# Time lag before one pad feeds the opposite pad

**Premises.** A stagnant liquid Sn-Ag column of constant cross section fills $0<x<L$ and is Cu-free at $t=0$. For $t>0$ the Cu concentration is $C_0$ at the Cu pad ($x=0$) and zero at the opposite sink ($x=L$). The diffusivity $D$ is constant. $Q(t)$ is the cumulative Cu arrival per area at $x=L$.

## Result

At long times

$$Q\to\frac{DC_0}{L}\left(t-t_{\rm lag}\right),\qquad t_{\rm lag}=\frac{L^2}{6D}.$$

**Dimensional analysis.** The five quantities $Q,C_0,D,L,t$ involve amount, length and time, which leaves two groups:

$$q=\frac{Q}{C_0L}=q(\tau),\qquad \tau=\frac{Dt}{L^2}.$$

## Regimes

| Regime | Reached by | $q$ with leading correction |
|---|---|---|
| $\tau\ll1$ | small $t$, small $D$ or large $L$ | $\dfrac{8\tau^{3/2}}{\sqrt\pi}e^{-1/(4\tau)}(1-6\tau)$ |
| $\tau\gg1$ | large $t$, large $D$ or small $L$ | $\tau-\dfrac16+\dfrac{2}{\pi^2}e^{-\pi^2\tau}$ |

$C_0$ has no crossover: $Q$ is proportional to it at every $\tau$. In the late regime the offset of $Q$ is $-C_0L/6$, independent of $D$.

The full $q(\tau)$ is compared with the late line $\tau-\frac16$ in the scaled variables, so no values of $D$, $L$ or $C_0$ enter. The curve stays above the line and merges with it as $\tau$ grows. The line crosses zero at the time lag, $\tau=\frac16$, where $q$ has already reached 0.039: the lag is the intercept of the line, not the moment of first arrival.

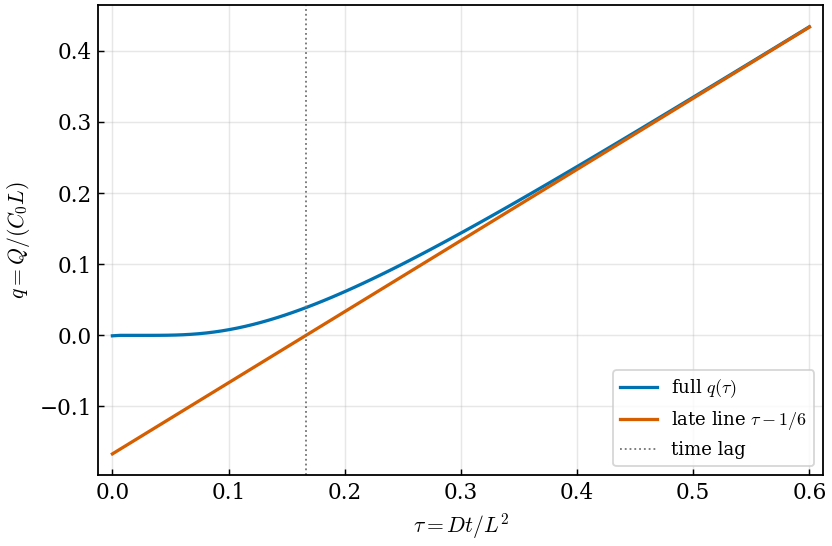

## Crossovers and numbers

Let $j=dq/d\tau$ be the arrival flux divided by its steady value $DC_0/L$. The crossover is defined by $j(\tau_\times)=1/2$, which gives $\tau_\times=$ 0.139.

The model joint has $L=$ 500 µm, a liquid time $t=$ 60 s, and assumed values $D=$ 4 × 10⁻⁹ m²/s and $C_0=$ 1000 mol/m³.

| Quantity | Formula | Value |
|---|---|---|
| Time lag | $L^2/(6D)$ | 10.4 s |
| Crossover in $t$ | $\tau_\times L^2/D$ | 8.67 s |
| Crossover in $L$ | $\sqrt{Dt/\tau_\times}$ | 1320 µm |
| Crossover in $D$ | $\tau_\times L^2/t$ | 5.78 × 10⁻¹⁰ m²/s |
| Arrival by time $t$ | $C_0L\,q(\tau)$ | 0.397 mol/m² |

The straight line lies within 1 % of $Q$ from 27.3 s onward, so it holds to that tolerance at 60 s.

## Proof

With $\xi=x/L$ and $u=C/C_0$, the diffusion equation is $\partial_\tau u=\partial_\xi^2u$. Its Laplace transform, with variable $p$, is

$$\hat u=\frac{\sinh[\sqrt p(1-\xi)]}{p\sinh\sqrt p}.$$

The flux $-\partial_\xi\hat u$ at $\xi=1$, divided by $p$, gives

$$\hat q=\frac{1}{p^{3/2}\sinh\sqrt p}.$$

**Late regime.** Near $p=0$, $\hat q=p^{-2}-\frac16p^{-1}+\dots$, which inverts to $\tau-\frac16$. The poles at $p=-n^2\pi^2$ supply the rest:

$$q=\tau-\frac16-\frac2{\pi^2}\sum_{n=1}^\infty\frac{(-1)^n}{n^2}e^{-n^2\pi^2\tau}.$$

The term $n=1$ is the tabulated correction.

**Early regime.** Expanding $1/\sinh\sqrt p=2\sum_{m\ge0}e^{-(2m+1)\sqrt p}$ and inverting term by term gives

$$q=4\sqrt\tau\sum_{m=0}^\infty{\rm ierfc}\,\frac{2m+1}{2\sqrt\tau},\qquad {\rm ierfc}\,z=\frac{e^{-z^2}}{\sqrt\pi}-z\,{\rm erfc}\,z.$$

For large $z$, ${\rm ierfc}\,z=\dfrac{e^{-z^2}}{\sqrt\pi}\left(\dfrac1{2z^2}-\dfrac3{4z^4}+\dots\right)$. Setting $z=1/(2\sqrt\tau)$ in the term $m=0$ gives the tabulated form; the term $m=1$ is smaller by a factor of order $e^{-2/\tau}$.

**Uniqueness of the crossovers.** The product for $\sinh$ gives

$$\hat j=p\,\hat q=\frac1p\prod_{n=1}^\infty\left(1+\frac{p}{n^2\pi^2}\right)^{-1}.$$

Hence $j$ is the distribution function of a sum of independent exponential variables with means $1/(n^2\pi^2)$. It rises strictly from 0 to 1, so $\tau_\times$ is unique. Since $j<1$, the excess $q-(\tau-\frac16)$ falls while $q$ rises. Their ratio therefore falls, and the tolerance, once met, stays met.